# Piecewise linearity of $E(N)$ and the zero-temperature limit of the chemical potential

## Premises and conventions

**P1 (Hamiltonian).** The nuclei are fixed, and the electronic Hamiltonian $\hat H$ commutes with the electron number operator $\hat N$. The electron number $M$ takes a finite set of consecutive integer values. Each $M$-electron sector has a ground level of energy $E_M$ and degeneracy $g_M$. An electron at rest at infinite distance has zero energy.

**P2 (Fractional electron number).** A state is a density operator $\hat\rho$ with $\hat\rho\ge0$ and $\mathrm{Tr}\,\hat\rho=1$. Its mean electron number $N=\mathrm{Tr}(\hat\rho\hat N)$ need not be an integer. The zero-temperature energy is the lowest mean energy at given $N$:

$$E(N)=\min_{\hat\rho:\ \mathrm{Tr}(\hat\rho\hat N)=N}\mathrm{Tr}(\hat\rho\hat H). \tag{1}$$

**P3 (Convexity at the integers).** The differences $\Delta_M=E_{M+1}-E_M$ do not decrease with $M$. At the electron number $N_0$ of the neutral species the increase is strict: $\Delta_{N_0}>\Delta_{N_0-1}$.

**P4 (Three-state thermal model).** At a temperature $T>0$ the system is in grand canonical equilibrium with a reservoir of chemical potential $\mu$. The model consists of three levels: the ground levels of the cation ($N_0-1$ electrons), the neutral species ($N_0$) and the anion ($N_0+1$). They carry the subscripts $c$, $n$ and $a$. Their energies and their degeneracies $g_c$, $g_n$, $g_a$ are independent of $T$. We write $\beta=1/kT$, with $k$ the Boltzmann constant.

The ionisation energy and the electron affinity are

$$I=E_{N_0-1}-E_{N_0}=-\Delta_{N_0-1},\qquad A=E_{N_0}-E_{N_0+1}=-\Delta_{N_0},$$

so that $A>0$ for a bound anion. The Mulliken electronegativity $\chi$ and the hardness $\eta$, here defined with the factor $\tfrac12$, are

$$\chi=\frac{I+A}{2},\qquad \eta=\frac{I-A}{2}. \tag{2}$$

Hence $\chi+\eta=I$ and $\chi-\eta=A$, and P3 gives $\eta>0$. The mean number of excess electrons is $x=N-N_0$.

## Part A. The energy at zero temperature

### Step 1. Reduce the minimisation to sector probabilities

Let $\hat P_M$ project onto the $M$-electron sector, and put $p_M=\mathrm{Tr}(\hat\rho\hat P_M)\ge0$. By P2,

$$\sum_M p_M=1,\qquad \sum_M Mp_M=N. \tag{3}$$

Since $\hat H$ commutes with $\hat N$, it has no matrix elements between different sectors, and $\hat H=\sum_M\hat P_M\hat H\hat P_M$. Within sector $M$ the operator $\hat H-E_M$ is non-negative, because $E_M$ is the lowest energy there. Therefore

$$\mathrm{Tr}(\hat\rho\hat H)=\sum_M\mathrm{Tr}(\hat\rho\hat P_M\hat H\hat P_M)\ge\sum_M p_ME_M. \tag{4}$$

Equality holds for the mixture $\hat\rho=\sum_M p_M|\Psi_M\rangle\langle\Psi_M|$ of normalised ground states $\Psi_M$. Problem (1) is thus the minimisation of $\sum_M p_ME_M$ over non-negative $p_M$ that satisfy (3).

### Step 2. Construct a line that lies at or below every ground energy

Choose neighbouring integers $m$ and $m+1$ that enclose $N$, and write $N=m+\omega$ with $0\le\omega\le1$. The straight line through the ground energies at these two integers is

$$L(\nu)=E_m+(\nu-m)\Delta_m.$$

Let $d_M=E_M-L(M)$. By construction $d_m=d_{m+1}=0$. For the other sectors, write $E_M-E_m$ as a telescoping sum of differences:

$$d_M=\sum_{j=m}^{M-1}(\Delta_j-\Delta_m)\quad(M>m+1),\qquad d_M=\sum_{j=M}^{m-1}(\Delta_m-\Delta_j)\quad(M<m). \tag{5}$$

By P3 every term in both sums is non-negative. Hence $d_M\ge0$ for all $M$.

### Step 3. Bound the energy and attain the bound

Because $L$ is linear, the constraints (3) give $\sum_M p_ML(M)=L(N)$. It follows that

$$\sum_M p_ME_M=L(N)+\sum_M p_Md_M\ge L(N).$$

The choice $p_m=1-\omega$, $p_{m+1}=\omega$, with all other probabilities zero, satisfies (3) and makes the last sum vanish. The bound is attained, so it is the minimum:

$$\boxed{E(m+\omega)=(1-\omega)E_m+\omega E_{m+1},\qquad 0\le\omega\le1.} \tag{6}$$

Under P1 to P3, $E(N)$ is continuous, passes through the integer ground energies, and is linear between neighbouring integers.

### Step 4. Write the result around the neutral species

For any mixture of the cation, neutral and anion ground levels, the constraints read $p_c+p_n+p_a=1$ and $x=p_a-p_c$. Introduce the total probability of the two ions, $s=p_a+p_c$, so that $p_a=(s+x)/2$ and $p_c=(s-x)/2$. The mean energy is

$$U=E_{N_0}+Ip_c-Ap_a=E_{N_0}-\chi x+\eta s. \tag{7}$$

Non-negative probabilities require $|x|\le s\le1$. Since $\eta>0$, the minimum lies at $s=|x|$, and

$$E(N)=E_{N_0}-\chi x+\eta|x|,\qquad -1\le x\le1. \tag{8}$$

This is (6) on the two segments that meet at $N_0$. Equation (7) also shows why P3 is needed. For $\eta<0$ the minimum would lie at $s=1$, and at $x=0$ an equal mixture of cation and anion would have a lower energy than the neutral species.

### Step 5. Differentiate

The zero-temperature chemical potential is $dE/dN$ wherever this derivative exists. From (8),

$$\frac{dE}{dN}=\begin{cases}-\chi-\eta=-I, & -1<x<0,\\ -\chi+\eta=-A, & 0<x<1.\end{cases} \tag{9}$$

The slope jumps by $I-A=2\eta$ at $N_0$, so the derivative does not exist there.

Contact with a reservoir at $T=0$ does not single out a value at $N_0$ either. The favoured sector minimises $E_M-\mu M$, whose successive differences are $\Delta_M-\mu$. For any $\mu$ with $-I<\mu<-A$, P3 makes these differences negative for $M<N_0$ and positive for $M\ge N_0$. Every $\mu$ in this interval therefore gives $N=N_0$.

## Part B. The three-state grand ensemble

### Step 6. Form the statistical weights

By the Gibbs distribution and P4, the level with $M$ electrons has a probability proportional to $g_M\exp[-\beta(E_M-\mu M)]$. Dividing by the weight of the neutral species gives

$$w_c=\frac{g_c}{g_n}e^{-\beta(I+\mu)},\qquad w_a=\frac{g_a}{g_n}e^{\beta(A+\mu)}. \tag{10}$$

The probabilities are $p_n=1/(1+w_c+w_a)$, $p_c=w_cp_n$ and $p_a=w_ap_n$. The mean excess number is

$$x=\frac{w_a-w_c}{1+w_c+w_a}. \tag{11}$$

### Step 7. Impose neutrality

By (11), the condition $\langle\hat N\rangle=N_0$ is equivalent to $w_a=w_c$. Calling the corresponding chemical potential $\mu_0$, we have

$$g_a\,e^{\beta(A+\mu_0)}=g_c\,e^{-\beta(I+\mu_0)}.$$

Taking logarithms gives $\beta(I+A+2\mu_0)=\ln(g_c/g_a)$, and hence

$$\boxed{\mu_0=-\frac{I+A}{2}+\frac{kT}{2}\ln\frac{g_c}{g_a}.} \tag{12}$$

Within P4 this holds at every $T>0$. The neutral degeneracy $g_n$ has cancelled. If $g_c>g_a$, the cation has the larger weight at $\mu=-\chi$, and $\mu$ must be raised to restore the balance, in agreement with the sign of the logarithmic term.

### Step 8. Find the chemical potential at any mean electron number

The product of the weights (10) is independent of $\mu$:

$$w_cw_a=\kappa^2,\qquad \kappa=\frac{\sqrt{g_cg_a}}{g_n}\,e^{-\beta\eta}. \tag{13}$$

Their ratio is $w_a/w_c=e^{2u}$, where $u=\beta(\mu-\mu_0)$. Thus $w_a=\kappa e^{u}$ and $w_c=\kappa e^{-u}$, and (11) becomes

$$x=\frac{2\kappa\sinh u}{1+2\kappa\cosh u},\qquad \frac{dx}{du}=\frac{2\kappa(\cosh u+2\kappa)}{(1+2\kappa\cosh u)^2}>0. \tag{14}$$

The function $x(u)$ is odd and rises strictly from $-1$ to $1$. Each $x$ in $-1<x<1$ therefore determines a unique $\mu$ at $T>0$.

To invert (14), put $y=e^u$ and multiply out $x(1+\kappa y+\kappa/y)=\kappa y-\kappa/y$:

$$\kappa(1-x)y^2-xy-\kappa(1+x)=0.$$

The product of the two roots is $-(1+x)/(1-x)<0$, so one root is positive and one is negative. Since $y>0$,

$$y=\frac{x+R}{2\kappa(1-x)},\qquad R=\sqrt{x^2+4\kappa^2(1-x^2)}.$$

With $\mu=\mu_0+kT\ln y$, the chemical potential is

$$\mu(x,T)=\mu_0+kT\ln\frac{x+R}{2\kappa(1-x)}. \tag{15}$$

At $x=0$ we have $R=2\kappa$, the logarithm vanishes, and (12) is recovered.

## Part C. The limit $T\to0$

### Step 9. Take the limit at fixed electron number

Equations (12) and (13) combine to give

$$\mu_0-kT\ln\kappa=-A+kT\ln\frac{g_n}{g_a},\qquad \mu_0+kT\ln\kappa=-I-kT\ln\frac{g_n}{g_c}.$$

For $0<x<1$, insert the first relation into (15):

$$\mu=-A+kT\ln\frac{g_n(x+R)}{2g_a(1-x)}. \tag{16}$$

For $-1<x<0$, use $u(x)=-u(|x|)$ and the second relation:

$$\mu=-I-kT\ln\frac{g_n(|x|+R)}{2g_c(1-|x|)}. \tag{17}$$

Now let $T\to0$ at fixed $x\ne0$. Because $\eta>0$, $\kappa\to0$ and $R\to|x|$. The arguments of the logarithms tend to $g_nx/[g_a(1-x)]$ and $g_n|x|/[g_c(1-|x|)]$, which are finite and positive, so the terms proportional to $kT$ vanish. At $x=0$ the last term of (12) vanishes in the same way. Hence

$$\boxed{\lim_{T\to0}\mu(x,T)=\begin{cases}-I, & -1<x<0,\\ -\tfrac12(I+A), & x=0,\\ -A, & 0<x<1.\end{cases}} \tag{18}$$

The two outer values are the slopes (9). At the integer the limit is their arithmetic mean, $-\chi$. None of the three limits depends on the degeneracies.

### Step 10. Show that the thermal energy tends to the broken line

From (13), $p_cp_a=\kappa^2p_n^2$. In the variables of Step 4 this reads

$$s^2-x^2=4\kappa^2(1-s)^2.$$

Since $0\le1-s\le1$, it follows that $s^2\le x^2+4\kappa^2\le(|x|+2\kappa)^2$, and so $|x|\le s\le|x|+2\kappa$. Subtracting (8) from (7) gives $U-E(N)=\eta(s-|x|)$, and therefore

$$0\le U(x,T)-E(N)\le2\eta\kappa. \tag{19}$$

The upper bound is independent of $x$ and vanishes as $T\to0$. The thermal mean energy thus converges uniformly to the piecewise linear function (8).

### Step 11. Show how the jump forms

At $x=0$ we have $u=0$, and the probabilities of the ions are

$$p_c=p_a=\frac{\kappa}{1+2\kappa}. \tag{20}$$

Equation (14) gives $dx/du=2\kappa/(1+2\kappa)$ at this point. Since $d\mu=kT\,du$ at fixed temperature,

$$\left(\frac{\partial\mu}{\partial N}\right)_{T}\bigg|_{N=N_0}=kT\,\frac{1+2\kappa}{2\kappa}. \tag{21}$$

This slope is finite for $T>0$ and diverges in proportion to $Te^{\eta/kT}$ as $T\to0$. The smooth function (15) thereby steepens into the step (18), of height $2\eta$.

## Part D. Numerical illustration: H⁺, H and H⁻

### Step 12. Obtain the three levels

Take a fixed point proton with the non-relativistic Coulomb Hamiltonian and the sectors $M=0,1,2$, so that $N_0=1$. This step uses atomic units, with energies in hartree ($E_\mathrm{h}$) and lengths in bohr. The degeneracies count electronic states; the proton spin would multiply all three by 2 and cancel in (10).

The cation H⁺ has no electron, so $E_0=0$ and $g_c=1$. The atom has the $1s$ energy $E_1=-\tfrac12$ and two spin states, so $g_n=2$ and $I=\tfrac12$.

The anion is modelled by one spin singlet, $g_a=1$, with the spatial function

$$\Psi=\phi_1(r_1)\phi_2(r_2)+\phi_2(r_1)\phi_1(r_2),\qquad \phi_i(r)=\sqrt{\zeta_i^3/\pi}\;e^{-\zeta_ir}.$$

The exponents are assumed parameters of the model: $\zeta_1$ = 1 and $\zeta_2$ = 0.3. The Hamiltonian is $\hat h(1)+\hat h(2)+1/r_{12}$, with $\hat h=-\tfrac12\nabla^2-1/r$.

The integral $\int_0^\infty r^ne^{-br}dr=n!/b^{n+1}$ gives the overlap and the one-electron matrix elements:

$$S=\frac{8(\zeta_1\zeta_2)^{3/2}}{(\zeta_1+\zeta_2)^3},\qquad h_{ii}=\frac{\zeta_i^2}{2}-\zeta_i,\qquad h_{12}=\frac S2(\zeta_1\zeta_2-\zeta_1-\zeta_2).$$

By the shell theorem, the density $\phi_1^2$ produces the repulsive potential $[1-(1+\zeta_1r)e^{-2\zeta_1r}]/r$. Averaging it over $\phi_2^2$ gives the Coulomb integral

$$J=\frac{\zeta_1\zeta_2(\zeta_1^2+3\zeta_1\zeta_2+\zeta_2^2)}{(\zeta_1+\zeta_2)^3}.$$

For equal exponents $\zeta$ this reduces to $5\zeta/8$. The product $\phi_1\phi_2$ is $S$ times a normalised $1s$ density of orbital exponent $(\zeta_1+\zeta_2)/2$. Its self-repulsion, the exchange integral, is therefore $K=\tfrac{5}{16}S^2(\zeta_1+\zeta_2)$.

With $\langle\Psi|\Psi\rangle=2(1+S^2)$, the energy assigned to the anion is the expectation value

$$E_2=\frac{h_{11}+h_{22}+J+2Sh_{12}+K}{1+S^2}. \tag{22}$$

The assumed exponents give $S$ = 0.5983, $J$ = 0.2717 $E_\mathrm{h}$, $K$ = 0.1454 $E_\mathrm{h}$ and $E_2$ = -0.5124 $E_\mathrm{h}$. This energy lies below $E_1$, so the model anion is bound. By the variational principle, the model's $A=E_1-E_2$ is a lower bound on the affinity of this Hamiltonian.

P3 is satisfied whatever the exponents. Without the repulsion the lowest two-electron energy is $-1$, and the repulsion has a positive expectation value. Hence $E_2>-1$ and $A<\tfrac12=I$.

### Step 13. Evaluate the energy and the chemical potential

The model has $I$ = 13.606 eV and $A$ = 0.337 eV. Equation (2) gives $\chi$ = 6.971 eV and $\eta$ = 6.634 eV.

Since $g_c=g_a=1$, the logarithm in (12) is zero, and $\mu_0=-\chi$ at every temperature. Equation (13) becomes $\kappa=\tfrac12e^{-\eta/kT}$. In the table, $E(N)$ comes from (8), the finite-temperature values of $\mu$ from (12), (16) and (17), and the last column from (18). All energies are in eV and are those of the model.

| $N$ | $E(N)$ | $\mu$ at 3000 K | $\mu$ at 1000 K | $\mu$ at 300 K | $\mu$ for $T\to0$ |
|---|---|---|---|---|---|
| 0.50 | -6.803 | -13.785 | -13.665 | -13.624 | -13.606 |
| 0.99 | -13.470 | -12.597 | -13.269 | -13.505 | -13.606 |
| 1 | -13.606 | -6.971 | -6.971 | -6.971 | -6.971 |
| 1.01 | -13.609 | -1.346 | -0.673 | -0.438 | -0.337 |
| 1.50 | -13.774 | -0.158 | -0.277 | -0.319 | -0.337 |

At 3000 K, $\kappa$ = 3.58 × 10⁻¹². By (20), each ion then has the probability 3.58 × 10⁻¹² in the neutral ensemble. By (19), the thermal energy lies within 4.75 × 10⁻¹¹ eV of the broken line at every $N$. The slope (21) at $N=1$ is 3.61 × 10¹⁰ eV per electron.

At $x=\pm\tfrac12$ the argument of the logarithm in (16) and (17) is $1+2R$, which tends to 2 as $\kappa\to0$. To the digits shown, $\mu$ therefore lies $kT\ln2$ above $-A$ at $N=\tfrac32$ and $kT\ln2$ below $-I$ at $N=\tfrac12$. This shift falls from 0.179 eV at 3000 K to 0.018 eV at 300 K.

In the limit $T\to0$, the chemical potential of the model is -13.606 eV for $0<N<1$, -6.971 eV at $N=1$, and -0.337 eV for $1<N<2$. The total jump at the neutral atom is $I-A$ = 13.268 eV.

Compared with the step (18), the thermal chemical potential (15) of the three-state hydrogen model is rounded near $N=1$ and bends away towards $N=0$ and $N=2$. The plot shows $\mu$ against $N$ at 1000 K, 3000 K and, to make the rounding plain, 10000 K, with $I$, $A$ and the degeneracies held fixed. Every curve passes through $-\chi$ at $N=1$, and as $T$ falls the two branches flatten onto $-I$ and $-A$.

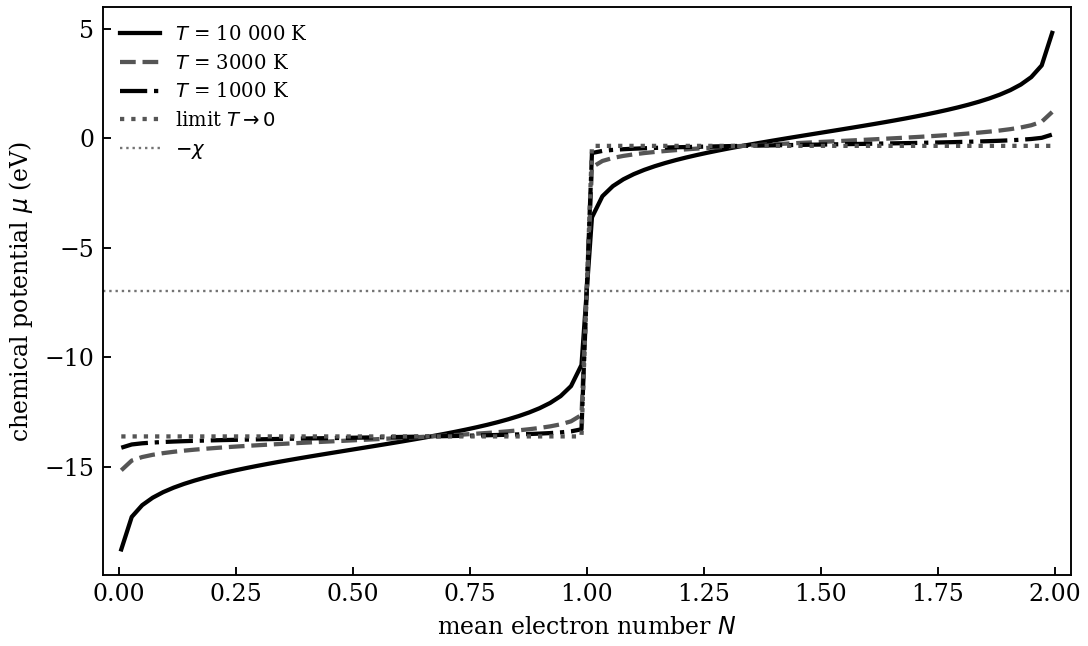

